Quadratic current law for electrocrystallisation on screw dislocations

Model and conventions

A screw dislocation that ends on a crystal face supplies a step that winds into a spiral as metal is deposited. The task is to find the current density i that this spiral carries at a fixed overpotential η. Both η and i are counted positive for deposition.

The setting is a model of Ag(111) in nitrate solution, where each Ag⁺ ion takes up one electron. The step is one atomic layer high, and its properties do not depend on its direction. The solution keeps a uniform composition. The parameters are:

• overpotential η = 5 mV (given)
• atoms per area of one layer N = 14 nm⁻² (assumed), so the monolayer charge density is q = eN = 2.24 C/m²
• step energy per length ε = 0.1 eV/nm (assumed)
• mobility of an isolated straight step κ = 0.1 mm/(V s) (assumed)
• adatom diffusion length x_s = 20 nm (assumed)

Ions discharge on the terraces, and the adatoms diffuse to the steps. Let s be the adatom charge per area in excess of the value in equilibrium with a straight step. With linear exchange, the local current density from the solution is

j = gη − s/τ,

where g is an exchange conductance per area and τ is the adatom lifetime. With diffusion coefficient D, the stationary balance is

D s″ + gη − s/τ = 0, x_s = √(Dτ).

Steps are treated as being at rest while the adatom profile settles, and attachment is fast, so s = 0 at a step.

For an isolated step at x = 0 the solution is s = gητ[1 − exp(−|x|/x_s)]. Each side delivers the current gηx_s per step length. Two sides give qv = 2gηx_s, hence v = κη with

κ = 2g x_s/q.

Wrong attempt (the current it reaches is wrong)

Line 1. A round island of radius r changes the free energy by 2πrε − πr²qη. The maximum lies at the critical radius

r* = ε/(qη) = 1.43 nm.

Line 2. A step segment with radius of curvature r* stands still, as the step does at the spiral centre. The Archimedean spiral r = aθ has curvature 2/a at its centre. Setting 2/a = 1/r* gives a = 2r*, and the spacing of its turns is 2πa = 4πr*. A more exact spiral obeys the speed law κη(1 − r*/ρ) at every point, where ρ is the local radius of curvature. It replaces 4π by about 19, a rounded numerical coefficient taken here as given. Both cases read

λ = b r*, with b = 4π or b ≈ 19.

For b = 19 the spacing is λ = 27.1 nm.

Line 3. Each turn of the spiral advances at v = κη.

Line 4. A turn passes a fixed point every λ/v and adds the charge q per area, so

i = qv/λ = q²κη²/(bε).

The attempt therefore reports i = 4.13 mA/cm² for b = 19. This is the wrong answer.

The symptom

The terraces cannot take up that much current. At a minimum of s inside a terrace, s″ ≥ 0, and the balance would require s ≥ gητ > 0. The lowest value of s is therefore the zero at the steps, so s ≥ 0 everywhere. It follows that j ≤ gη at every point, and the average obeys

i ≤ gη = qκη/(2x_s) = 2.80 mA/cm².

The reported current is 1.47 times this ceiling. In symbols the ratio is 2x_s/λ, so the quadratic law breaks charge conservation whenever λ < 2x_s.

The faulty line

Line 3 is at fault. The mobility κ belongs to an isolated step, which collects adatoms from undisturbed terraces on both sides. In the spiral, neighbouring turns draw on the same terrace. Their diffusion fields overlap, each turn receives fewer adatoms, and the step speed falls. Lines 1 and 2 are kept as the model of the spacing, with r* set by the applied η. The charge count i = qv/λ in line 4 also stands, but it needs the corrected v.

The mended derivation

Away from the centre, treat the turns as straight parallel steps. Put x = 0 at the middle of a terrace and the steps at x = ±λ/2. The balance with s = 0 at both steps gives

s = gητ[1 − cosh(x/x_s)/cosh(λ/(2x_s))].

The slope at the edge gives the current per step length from one terrace:

−D s′(λ/2) = gηx_s tanh(λ/(2x_s)).

A step is fed by two terraces. Inserting κ = 2gx_s/q gives

v = κη tanh(λ/(2x_s)).

With i = qv/λ and λ = bε/(qη), the current law becomes

i = [q²κη²/(bε)] tanh(η_c/η), η_c = bε/(2q x_s).

The average of j over the terrace gives the same current, so charge is conserved.

Two limits follow:

• For η ≪ η_c the turns are far apart compared with 2x_s, and tanh → 1. The quadratic law i = q²κη²/(bε) is recovered, with b = 4π for the Archimedean spiral.
• For η ≫ η_c the fields overlap strongly, and tanh(η_c/η) → η_c/η. The current becomes i = gη, linear in η and equal to the ceiling.

The slope of a log–log plot shows which regime applies. With z = η_c/η,

d ln i/d ln η = 2 − 2z/sinh(2z).

It runs from 2 at small η to 1 at large η.

The quadratic law and the ceiling gη cross at η_c, and the mended current stays below both, following the first at small η and the second at large η. The plot shows the three current densities against η on logarithmic axes, for b = 19, N = 14 nm⁻², ε = 0.1 eV/nm, κ = 0.1 mm/(V s) and x_s = 20 nm.

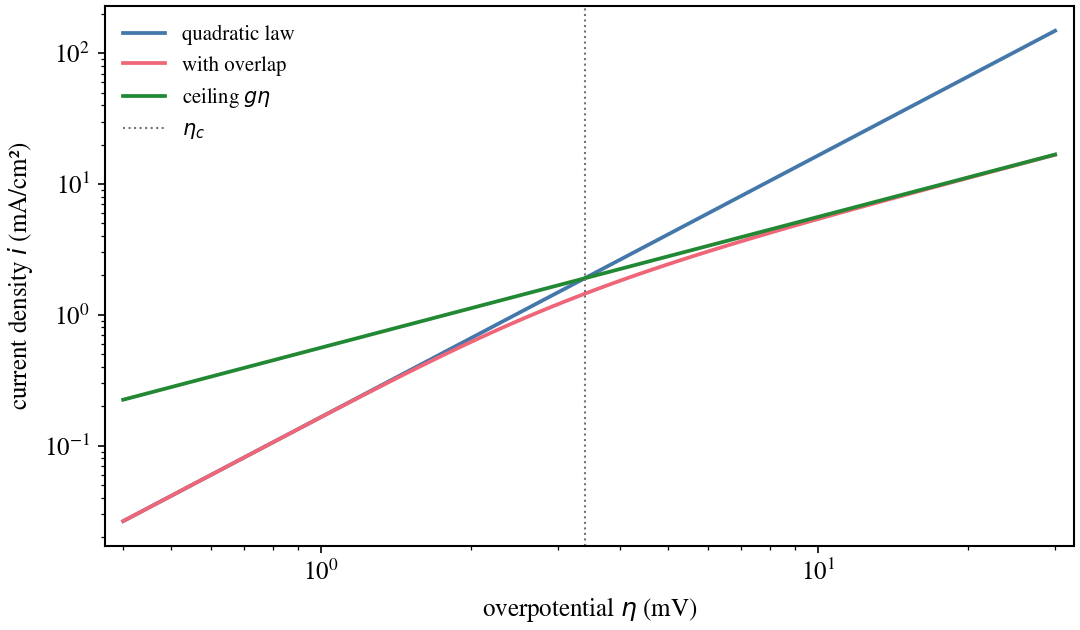

Size of the error

For b = 19 the crossover overpotential is η_c = 3.39 mV, below the applied 5 mV. Overlap lowers the step speed from 500 nm/s to 295 nm/s.

• Quadratic law: 4.13 mA/cm²
• With overlap: 2.44 mA/cm²
• Quadratic law divided by mended law: 1/tanh(η_c/η) = 1.69

The slip overstates the current by 69.3 %. The local log–log slope is 1.25 instead of 2.

For the Archimedean value b = 4π, the quadratic law gives 6.25 mA/cm² and the mended law 2.63 mA/cm², a ratio of 2.38. The closer turns make the overlap stronger.

The mended law also sets a working limit for the quadratic one. Let δ be the tolerated relative overestimate. The condition 1/tanh(η_c/η) ≤ 1 + δ gives

η ≤ 2η_c/ln[(2 + δ)/δ].

For δ = 5 % and b = 19, the quadratic law may be used in this model up to η = 1.83 mV. These values follow from the assumed parameters and belong to the model face.